\section*{Splitting a contact layer onto two masks}

A layout is a finite, nonempty set of contact holes. The spacing of two holes is the shortest distance between a point of one and a point of the other. Two holes are in \emph{conflict} if their spacing is smaller than the single-mask spacing $s$; a spacing equal to $s$ is allowed. The \emph{conflict graph} has one vertex for each hole and one edge for each pair in conflict.

The two masks carry the names A and B. A split without stitches puts each hole whole on one of them. It is \emph{legal} if no two holes in conflict share a mask, and this is the one rule imposed here. Two assignments count as different if at least one hole changes its mask, so exchanging A and B gives a different assignment.

A \emph{cycle} of length $k\ge 3$ is a closed walk along $k$ edges through $k$ distinct holes. A \emph{connected component} is a largest set of holes that can be reached from one another along edges. A hole without conflicts is a component by itself.

\subsection*{Problem 1. From masks to signs}

Give hole $i$ the sign $x_i=+1$ on mask A and $x_i=-1$ on mask B. Write the number $N$ of legal assignments of $n$ holes as a sum over signs. Evaluate it for two holes in conflict, and for a chain of three holes in which 1 conflicts with 2, and 2 with 3, but 1 does not conflict with 3.

\textbf{Solution.} Two holes lie on different masks exactly when the product of their signs is $-1$. An assignment is therefore legal if and only if
\begin{equation}
x_i x_j=-1 \quad\text{for every edge } ij .
\label{eq:rule}
\end{equation}
The factor $(1-x_ix_j)/2$ equals 1 if the two signs differ and 0 if they agree. The product of these factors over the edge set $E$ is 1 for a legal assignment and 0 for any other. Summing over all $2^n$ sign patterns counts the legal ones:
\begin{equation}
N=\sum_{x_1=\pm1}\cdots\sum_{x_n=\pm1}\;\prod_{ij\in E}\frac{1-x_ix_j}{2}.
\label{eq:count}
\end{equation}
For two holes in conflict, the term $x_1x_2$ sums to zero over the four patterns, which leaves $N=4/2=2$.

For the chain, $x_2^2=1$ gives
\begin{equation}
N=\frac14\sum_{x_1,x_2,x_3}\left(1-x_1x_2-x_2x_3+x_1x_3\right)=\frac84=2 .
\end{equation}
Each product of two different signs sums to zero. The two legal assignments put hole 2 on one mask and holes 1 and 3 on the other.

\subsection*{Problem 2. What a closed ring of conflicts does}

(a) Show that a conflict graph with an odd cycle has no legal assignment. (b) Find $N_k$, the number of legal assignments of $k\ge3$ holes whose conflicts form a single ring and nothing else.

\textbf{Solution.} (a) Let the cycle pass through holes $1,2,\dots,k$ and back to hole 1, and set $x_{k+1}=x_1$. Suppose that a legal assignment exists. Multiply rule \eqref{eq:rule} over the $k$ edges of the cycle. Each hole belongs to two of these edges, so its sign enters twice:
\begin{equation}
(-1)^k=\prod_{i=1}^{k}x_ix_{i+1}=\prod_{i=1}^{k}x_i^2=1 .
\label{eq:parity}
\end{equation}
Hence $k$ is even. An odd cycle contradicts this, whatever other holes and conflicts the layout contains.

(b) Expand the product in \eqref{eq:count}. Each subset $S$ of the ring's edges gives one term:
\begin{equation}
N_k=\frac{1}{2^k}\sum_{S}(-1)^{|S|}\prod_{i=1}^{k}\;\sum_{x_i=\pm1}x_i^{m_i(S)} ,
\end{equation}
where $|S|$ is the number of edges in $S$, and $m_i(S)$ is the number of those edges that meet hole $i$. The inner sum is 2 for even $m_i$ and 0 for odd $m_i$.

A hole in the ring meets two edges. For $m_i$ to be even, $S$ must contain both or neither of them. Passing this condition from hole to hole around the ring leaves two subsets: the empty one and the full one. Each gives a product of inner sums equal to $2^k$, so
\begin{equation}
N_k=1+(-1)^k .
\label{eq:ring}
\end{equation}
An even ring has two legal assignments, and an odd ring has none, in agreement with part (a).

\subsection*{Problem 3. No odd cycle is enough}

Show that a conflict graph without an odd cycle has a legal assignment, and give a procedure that finds one.

\textbf{Solution.} Treat each component separately, since no edge joins two components. Choose a root hole $r$ in the component. Let $d(v)$ be the smallest number of edges on a path from $r$ to $v$, and set
\begin{equation}
x_v=(-1)^{d(v)}\,x_r .
\label{eq:build}
\end{equation}
It remains to show that the two ends of every edge receive opposite signs.

Suppose instead that an edge $uv$ has equal signs at its ends. Then $d(u)$ and $d(v)$ have the same parity. One step along the edge changes the distance from the root by at most 1, so $d(u)=d(v)=d$.

Take a shortest path from $r$ to $u$ and a shortest path from $r$ to $v$. A hole at distance $q$ from the root can occur on either path only as the hole reached after $q$ steps. Among the holes common to both paths, let $z$ be the one farthest from the root, at distance $q$. The two remaining pieces, from $z$ to $u$ and from $z$ to $v$, then have $d-q$ edges each and share no hole except $z$.

The case $q=d$ would make $u$ and $v$ the same hole, which an edge excludes. So $q<d$, and the two pieces together with the edge $uv$ form a cycle of length
\begin{equation}
k=2(d-q)+1\ge 3 .
\end{equation}
This length is odd, contrary to the premise. Every edge therefore satisfies \eqref{eq:rule}, and the assignment is legal.

The procedure is to choose a root in each component, assign signs by \eqref{eq:build}, and check every edge. If an edge fails, the construction above names the holes of an odd cycle.

Two rings show both outcomes. Around a ring of six conflicts, the distances from the root are 0, 1, 2, 3, 2, 1, and the parity changes across all six edges. Around a ring of five they are 0, 1, 2, 2, 1. The edge between the two holes at distance 2 fails, and the odd cycle it closes is the ring itself.

Together with Problem 2(a), this proves the criterion: \emph{a layout splits without stitches onto two masks if and only if its conflict graph has no odd cycle.}

\subsection*{Problem 4. How many splits there are}

A layout has a conflict graph with $c$ connected components and no odd cycle. (a) Count its legal assignments. (b) Count them again when one hole in each of $p$ different components has a prescribed mask. (c) Apply both counts to six holes that form a chain of three, a pair in conflict and a single free hole.

\textbf{Solution.} (a) Consider one component with root $r$. By \eqref{eq:rule}, the sign changes at each step along a path. Every legal assignment therefore obeys \eqref{eq:build}, and the choice of $x_r$ fixes the whole component. This allows at most two assignments. Problem 3 shows that both choices, $x_r=+1$ and $x_r=-1$, are legal, so there are exactly two.

No rule links different components, so their choices combine freely:
\begin{equation}
N=2^{c}.
\label{eq:main}
\end{equation}
If the names of the masks are ignored, an assignment and its exchange of A and B count as one. These two differ at every hole, so the assignments fall into pairs, and $2^{c-1}$ distinct splits remain.

(b) A prescribed hole can serve as the root of its component. Its sign is then fixed, and the component contributes a factor 1 in place of 2. The count is
\begin{equation}
N=2^{c-p}.
\label{eq:pinned}
\end{equation}

(c) The six holes have 64 sign patterns. There are $c=3$ components and no cycles, so $N=2^3=8$ patterns are legal. Prescribing the mask of one hole in the chain leaves $2^{3-1}=4$.

\subsection*{Problem 5. The conflict graph of an L}

Three equal square holes of side $w$ have edges parallel to the axes. The corner hole C is centred at $(0,0)$, the right hole R at $(w+a,0)$ and the top hole T at $(0,w+b)$, with $0<a<s$ and $b>0$. Find the three spacings, and the number of legal assignments for each range of $b$.

\textbf{Solution.} The spacing of C and R is the horizontal gap $a$, and the spacing of C and T is the vertical gap $b$.

For R and T, every point of R has a horizontal coordinate of at least $w/2+a$, and every point of T has one of at most $w/2$. The horizontal separation is therefore at least $a$. In the same way, the vertical separation is at least $b$. The upper left corner of R and the lower right corner of T reach both bounds together, so
\begin{equation}
d_{\mathrm{RT}}=\sqrt{a^2+b^2}.
\label{eq:diag}
\end{equation}
Holes R and T are free of conflict when $d_{\mathrm{RT}}\ge s$, that is, when
\begin{equation}
b\ge b_{\min}=\sqrt{s^2-a^2}.
\label{eq:bmin}
\end{equation}
Since $a>0$, this threshold lies below $s$. The conflict between C and R is present throughout, because $a<s$. This gives three cases:
\begin{center}
\begin{tabular}{llc}
Vertical gap & Conflict graph & $N$\\ \hline
$b<b_{\min}$ & triangle & 0\\
$b_{\min}\le b<s$ & chain R--C--T & 2\\
$b\ge s$ & pair C--R, free hole T & 4
\end{tabular}
\end{center}
The first count follows from \eqref{eq:ring} with $k=3$. The other two follow from \eqref{eq:main} with $c=1$ and $c=2$.

For equal gaps $a=b=g<s$, the L is a triangle if $g<s/\sqrt2$ and a chain if $g\ge s/\sqrt2$.

\subsection*{Problem 6. A contact layer with a tight L}

A model contact layer contains an L of three square holes with side 30 nm and a centre-to-centre pitch of 60 nm along both arms. The assumed single-mask spacing is $s=50$ nm. The layer also contains four square holes at the corners of a square, with a gap of 40 nm along each of its sides. Each of these four holes keeps a spacing of at least $s$ from every hole of the L, both before and after any change made below.

(a) Can the layer be split onto two masks without stitches? (b) How far must the top hole of the L move upwards, with all other holes fixed, before a split exists? (c) The top hole is placed at a vertical pitch of 75 nm. Count the legal assignments of the layer and describe them.

\textbf{Solution.} (a) Both arms of the L have the gap $a=b=30.0$ nm, which is smaller than $s$. By \eqref{eq:diag}, the diagonal spacing is
\begin{equation}
d_{\mathrm{RT}}=\sqrt{a^2+b^2}=42.4\ \mathrm{nm}<s .
\end{equation}
All three pairs are in conflict, and the L is a triangle, a cycle of length 3. By the odd-cycle criterion, the layer has no split without stitches. The four other holes cannot change this, because a legal assignment of the layer would include a legal assignment of the L.

(b) The horizontal gap stays at $a$. By \eqref{eq:bmin}, the vertical gap must reach
\begin{equation}
b_{\min}=\sqrt{s^2-a^2}=40.0\ \mathrm{nm}.
\end{equation}
The top hole must therefore move upwards by at least $b_{\min}-b=10.0$ nm. This removes the conflict between R and T and opens the triangle into a chain.

The three spacings in the L are compared with the single-mask spacing $s=50$ nm in the plot, as the top hole moves upwards with the side $w=30$ nm and the horizontal gap $a=30$ nm held fixed. The spacing of R and T reaches $s$ at a vertical pitch of 70 nm, that of C and T only at 80 nm, and that of C and R stays below $s$ throughout. Between these two pitches the L is a chain; at smaller pitches it is a triangle, and from the larger one on the top hole is free.

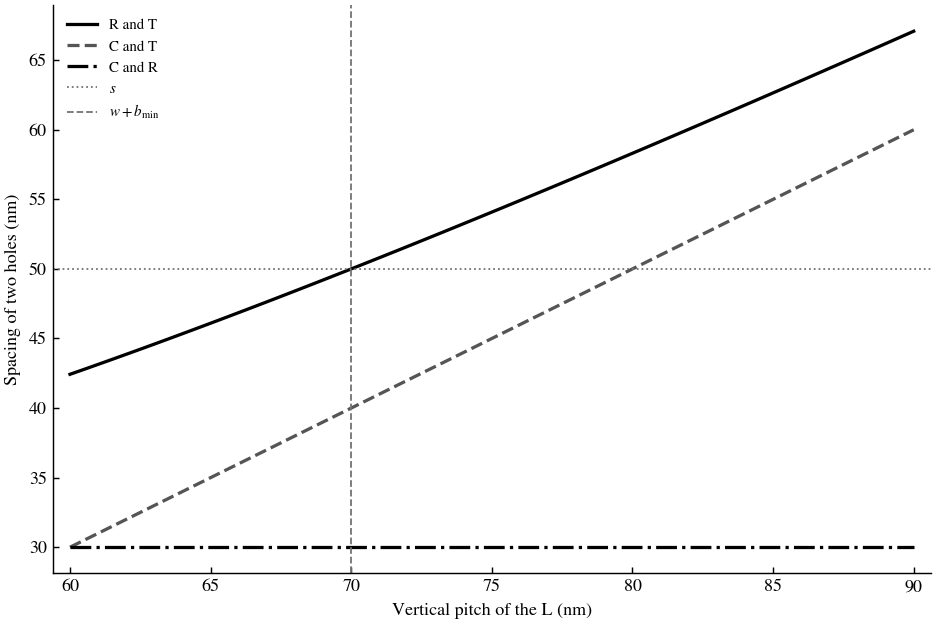

The four holes of the square do not prevent a split. Their side gap of 40 nm is smaller than $s$, so neighbours along a side are in conflict. Their diagonal spacing, by \eqref{eq:diag} with two equal gaps, is 56.6 nm and exceeds $s$. Their conflicts form a single ring of length 4, which is even. The shift found above is thus sufficient for the whole layer.

(c) The new vertical gap is 45.0 nm, which lies between $b_{\min}$ and $s$. The new diagonal spacing is
\begin{equation}
d_{\mathrm{RT}}=54.1\ \mathrm{nm}>s .
\end{equation}
The L is now the chain R--C--T. The layer has two components, the chain and the ring of four, and no odd cycle. By \eqref{eq:main},
\begin{equation}
N=2^{2}=4
\end{equation}
of the 128 possible assignments of its seven holes are legal.

In each of them, the corner hole C lies on one mask, and R and T lie on the other. In the square, each diagonal pair shares a mask, and the two pairs lie on different masks. The mask of C and the mask of one chosen hole of the square can be selected independently, which gives the four assignments. If the names of the masks are ignored, two distinct splits remain. Prescribing the mask of C also leaves two, by \eqref{eq:pinned} with $p=1$.